# Weak localisation and antilocalisation magnetoconductivity of graphene

**Question.** Graphene has spin-degenerate carriers in two valleys. Derive the change of its conductivity in a weak perpendicular magnetic field,

$$\Delta\sigma(B)=\sigma(B)-\sigma(0),$$

in terms of the dephasing time $\tau_\varphi$, the intervalley time $\tau_i$ and the intravalley time $\tau_*$. Evaluate it for a model graphene sheet on SiO$_2$ at 4 K with strong intervalley scattering.

## Premises and conventions

SI units are used. The elementary charge is $e>0$, $B>0$ is the magnitude of the perpendicular field, $D$ is the diffusion constant and $\psi$ is the digamma function.

1. **Hamiltonian.** In the basis $(KA,\,KB,\,K'B,\,-K'A)$, with Pauli matrices $\sigma_s$ for the sublattice and $\tau_l$ for the valley,
$$H=v\,\boldsymbol\sigma\cdot\mathbf p+u(\mathbf r)+\sum_{s,l=x,y,z}u_{sl}(\mathbf r)\,\sigma_s\tau_l+w(\mathbf p)\,\tau_z,\qquad w(-\mathbf p)=-w(\mathbf p).$$
The last term is trigonal warping, projected on the band at the Fermi level. Spin-orbit and Zeeman terms are absent.
2. **Diffusion.** $k_F\ell\gg1$ and $k_BT\ll E_F$, where $\ell$ is the transport mean free path. The times $\tau_\varphi,\tau_i,\tau_*$ and $\hbar/(4eDB)$ are long compared with the transport time $\tau_{tr}$.
3. **Valley statistics.** Successive collisions and different disorder components are uncorrelated. After many collisions the valley evolution is independent of the orbital path and follows the master equation in part (b).
4. **Interference law.** For one spinless component whose reversed amplitude equals the direct one, the maximally crossed diagrams give
$$\delta\sigma=-\frac{e^2D}{\pi\hbar}\int_{t_0}^{\infty}dt\,W(t)\,e^{-t/\tau_\varphi},\qquad t_0\sim\tau_{tr}.$$
Here $W(t)$ is the return density of the diffusing pair of paths. With several components, the unit interference weight is replaced by the trace over components of the product of direct and conjugated reversed amplitudes.

## (a) Reversed scattering sequences

Let $\mathcal K$ denote complex conjugation. The operator $\mathcal T=(i\sigma_y)(i\tau_y)\mathcal K$ reverses $\mathbf p$, $\boldsymbol\sigma$ and $\boldsymbol\tau$. Each term of $H$ contains an even number of these odd factors, where $w(\mathbf p)$ counts as one. Hence $\mathcal T H\mathcal T^{-1}=H$ at $B=0$.

A scattering sequence has the operator $S=V_NG\cdots GV_1$, where $G$ is the retarded propagator. Since $\mathcal T$ is antiunitary, $\mathcal TG\mathcal T^{-1}=G^\dagger$, and therefore $\mathcal TS\mathcal T^{-1}=S_{rev}^\dagger$, where $S_{rev}$ contains the same scatterers in reverse order. This implies

$$\langle\mathcal Ta|S_{rev}|\mathcal Tb\rangle=\langle b|S|a\rangle .$$

Take $a$ with momentum $\mathbf k$, band spinor $\chi$ and valley vector $e_a$. Take $b$ with momentum $-\mathbf k$, spinor $\Theta\chi$ and valley vector $e_b$, where $\Theta=i\sigma_y\mathcal K$. Then

$$\mathcal Ta=|{-\mathbf k}\rangle\,\Theta\chi\otimes i\tau_ye_a,\qquad
\mathcal Tb=-|\mathbf k\rangle\,\chi\otimes i\tau_ye_b,$$

because $\Theta^2=-1$. Let $A$ be the $2\times2$ valley matrix of the amplitude $\mathbf k\to-\mathbf k$. Inserting these states gives

$$A_{rev}=-\tau_yA^{T}\tau_y .$$

Write $A=a_0+\sum_l a_l\tau_l$. The identity $\tau_y\tau_l^T\tau_y=-\tau_l$ yields

$$A_{rev}=-a_0+\sum_la_l\tau_l,\qquad
\mathrm{Tr}(A_{rev}^\dagger A)=2\left(-|a_0|^2+|a_x|^2+|a_y|^2+|a_z|^2\right).\tag{1}$$

The minus sign of $|a_0|^2$ comes from $\Theta^2=-1$, the Berry phase of the band spinor.

## (b) Valley relaxation and the three rates

Uncorrelated valley processes give the master equation

$$\frac{d\rho}{dt}=\sum_{l=x,y,z}\gamma_l(\tau_l\rho\tau_l-\rho),\qquad \gamma_x=\gamma_y=\frac1{2\tau_i},\qquad \gamma_z=\frac1{2\tau_*}.$$

The matrices $\tau_x$ and $\tau_y$ exchange the valleys, so an electron leaves its valley at the rate $\gamma_x+\gamma_y=1/\tau_i$. Valley-odd disorder and the phase accumulated from $w\tau_z$ are collected in $\gamma_z$.

Since $\tau_l\tau_m\tau_l=\tau_m$ for $l=m$ and $-\tau_m$ for $l\neq m$, the matrix $\tau_m$ decays at the rate $2\sum_{l\ne m}\gamma_l$. The surviving factors after time $t$ are

$$\lambda_0=1,\qquad \lambda_z=e^{-2t/\tau_i},\qquad \lambda_x=\lambda_y=e^{-t(1/\tau_i+1/\tau_*)}.$$

The same evolution can be written as $\rho\to\sum_{l=0}^3q_l\tau_l\rho\tau_l$, with $\tau_0=1$ and $\sum_lq_l=1$. In terms of the amplitudes, $\langle a_l^*a_m\rangle=p\,q_l\delta_{lm}$, where $p$ is the orbital probability. The factors are

$$\lambda_m=q_0+q_m-\sum_{l\neq0,m}q_l\qquad(m=x,y,z).$$

Adding these three equations to $\lambda_0=\sum_lq_l$ gives $4q_0=1+\lambda_x+\lambda_y+\lambda_z$. Equation (1) then gives the interference weight per unit orbital probability:

$$K(t)=2(1-2q_0)=1-\lambda_x-\lambda_y-\lambda_z
=1-e^{-2t/\tau_i}-2e^{-t(1/\tau_i+1/\tau_*)}.\tag{2}$$

For times short compared with $\tau_i$ and $\tau_*$, $K\to-2$, which is antilocalisation. For times long compared with both, $K\to1$, which is localisation.

The two spin directions contribute equally. Premise 4 therefore becomes

$$\delta\sigma(B)=-\frac{2e^2D}{\pi\hbar}\int_{t_0}^{\infty}dt\,W_B(t)\,e^{-t/\tau_\varphi}K(t).\tag{3}$$

## (c) Return density in a magnetic field

An electron of charge $-e$ acquires the phase $-(e/\hbar)\int\mathbf A\cdot d\mathbf l$ along its path, where $\mathbf A$ is now the vector potential. The reversed path acquires the opposite phase. In the product of one amplitude with the conjugate of the other, the phases add, so the pair diffuses like a particle of charge $-2e$:

$$\frac{\partial C}{\partial t}=D\left(\nabla+\frac{2ie}{\hbar}\mathbf A\right)^2C .$$

Choose $\mathbf A=(0,Bx)$ and set $\kappa=2eB/\hbar$. For a plane wave $e^{iky}$, the operator to be diagonalised is

$$-\frac{d^2}{dx^2}+(k+\kappa x)^2 .$$

This is a shifted harmonic oscillator with eigenvalues $(2n+1)\kappa$, $n=0,1,2,\dots$ The decay rates are therefore

$$D(2n+1)\kappa=\frac{n+\frac12}{\tau_B},\qquad \frac1{\tau_B}=\frac{4eDB}{\hbar}.$$

In an area $L_xL_y$ the spacing of $k$ is $2\pi/L_y$, and the oscillator centres $-k/\kappa$ must lie within $L_x$. This gives $\kappa/(2\pi)=eB/(\pi\hbar)$ states per unit area for each $n$. The return density is the sum over levels, a geometric series:

$$W_B(t)=\frac{eB}{\pi\hbar}\sum_{n=0}^{\infty}e^{-(n+1/2)t/\tau_B}
=\frac{1}{4\pi D\tau_B}\,\frac1{2\sinh(t/2\tau_B)}.\tag{4}$$

The prefactor was rewritten with $eB/\hbar=1/(4D\tau_B)$. For $B\to0$, $\tau_B\to\infty$ and (4) becomes the free return density $W_0(t)=1/(4\pi Dt)$.

## (d) Time integral

Each term of $e^{-t/\tau_\varphi}K(t)$ is an exponential $e^{-\Gamma t}$. Set $s=t/\tau_B$ and $b=\Gamma\tau_B$. The field-dependent part of its integral is

$$J(\Gamma)=\int_0^\infty dt\,e^{-\Gamma t}(W_B-W_0)
=\frac1{4\pi D}\int_0^\infty ds\,e^{-bs}\left[\frac1{2\sinh(s/2)}-\frac1s\right].$$

The lower limit may be set to zero: the bracket starts as $-s/24$, so the added piece vanishes as $(t_0/\tau_B)^2$ in the limit of premise 2.

Two integral representations, valid for $x>0$ and $b>0$, are now used:

$$\psi(x)=\int_0^\infty ds\left[\frac{e^{-s}}s-\frac{e^{-xs}}{1-e^{-s}}\right],\qquad
\ln b=\int_0^\infty ds\,\frac{e^{-s}-e^{-bs}}s .$$

For $x=\frac12+b$, the second term of $\psi$ is

$$\frac{e^{-(b+1/2)s}}{1-e^{-s}}=\frac{e^{-bs}}{2\sinh(s/2)} .$$

Subtracting the representations cancels $e^{-s}/s$ and leaves

$$J(\Gamma)=\frac{1}{4\pi D}\left[\ln b-\psi\left(\tfrac12+b\right)\right]=-\frac{1}{4\pi D}F\left(\frac1b\right),\qquad
F(z)=\ln z+\psi\left(\frac12+\frac1z\right).\tag{5}$$

## (e) Result

Define the characteristic fields

$$B_k=\frac{\hbar}{4eD\tau_k},\qquad k=\varphi,\,i,\,* .$$

A rate $\Gamma=1/\tau_k$ has $b=\tau_B/\tau_k=B_k/B$, and sums of rates become sums of fields. By (2), the three rates are

- $1/\tau_\varphi$, with weight $1$;
- $1/\tau_\varphi+2/\tau_i$, with weight $-1$;
- $1/\tau_\varphi+1/\tau_i+1/\tau_*$, with weight $-2$.

Equation (5) in (3) gives the prefactor

$$-\frac{2e^2D}{\pi\hbar}\left(-\frac1{4\pi D}\right)=\frac{e^2}{2\pi^2\hbar}=\frac{e^2}{\pi h},$$

and hence

$$\boxed{\Delta\sigma(B)=\frac{e^2}{\pi h}\left[F\left(\frac B{B_\varphi}\right)-F\left(\frac B{B_\varphi+2B_i}\right)-2F\left(\frac B{B_\varphi+B_i+B_*}\right)\right]}$$

**Low field.** The expansion $\psi(\frac12+b)=\ln b+1/(24b^2)+\dots$ at large $b$ gives $F(z)\to z^2/24$ for $z\to0$. Therefore

$$\Delta\sigma\to\frac{e^2B^2}{24\pi h}\left[\frac1{B_\varphi^2}-\frac1{(B_\varphi+2B_i)^2}-\frac2{(B_\varphi+B_i+B_*)^2}\right].$$

A positive bracket is weak localisation: the conductivity rises with a weak field. A negative bracket is weak antilocalisation.

**Limits.** For $B_i,B_*\to0$ the result is $-2(e^2/\pi h)F(B/B_\varphi)$, a negative magnetoconductivity. For $B_i\to\infty$ at fixed $B$ and $B_\varphi$, the second and third terms vanish and the result is $+(e^2/\pi h)F(B/B_\varphi)$.

## (f) Numerical illustration

The model sheet on SiO$_2$ is at $T=$ 4 K, with carrier density 2 × 10¹² cm$^{-2}$ and field $B=$ 5 mT. The assumed parameters are $v=$ 10⁶ m/s, $D=$ 0.03 m$^2$/s, $\tau_\varphi=$ 10 ps, $\tau_i=$ 1 ps and $\tau_*=$ 0.8 ps. The temperature enters through the value assumed for $\tau_\varphi$.

**Check of the premises.** With $k_F=\sqrt{\pi n_s}$, where $n_s$ is the carrier density, and $\ell=2D/v$, one finds $k_F\ell=$ 15.0. The ratio $k_BT/E_F$, with $E_F=\hbar vk_F$, is 0.00209. The transport time $\tau_{tr}=2D/v^2$ is 0.0600 ps, while $\tau_B=$ 1.10 ps.

**Characteristic fields.** $B_\varphi=$ 0.549 mT, $B_i=$ 5.49 mT and $B_*=$ 6.86 mT.

| Term | Field in denominator (mT) | $z$ | $F(z)$ | Weight |
|---|---|---|---|---|
| First | 0.549 | 9.12 | 0.704 | $+1$ |
| Second | 11.5 | 0.434 | 0.00761 | $-1$ |
| Third | 12.9 | 0.388 | 0.00612 | $-2$ |

The weighted sum is 0.684. With $e^2/(\pi h)=$ 1.23 × 10⁻⁵ S,

$$\Delta\sigma=\frac{e^2}{\pi h}\,(F_1-F_2-2F_3),$$

which equals **8.44 × 10⁻⁶ S**, or 0.218 in units of $e^2/h$.

The sign is positive, so this model sheet shows weak localisation. The second and third terms together reduce the first by 2.8 percent.

The plot below shows $\Delta\sigma(B)$ for the model sheet and for two longer choices of $\tau_i=\tau_*$, 10 ps and 100 ps, with $D=$ 0.03 m$^2$/s and $\tau_\varphi=$ 10 ps held fixed. The conductivity of the model sheet rises with field throughout the range, whereas for the longest valley times it falls, which is weak antilocalisation. In the intermediate case it first rises and then drops below its zero-field value, so the sign of $\Delta\sigma$ depends on the field as well as on the scattering times.

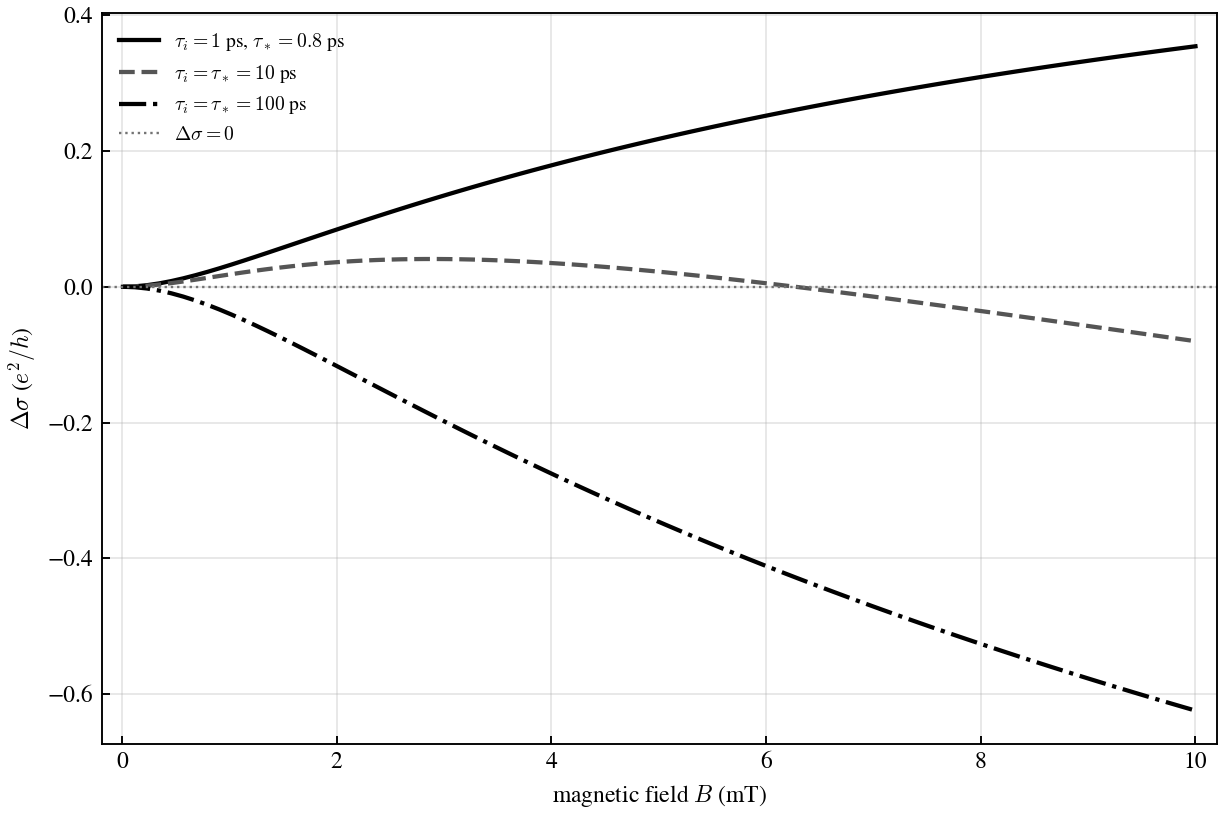

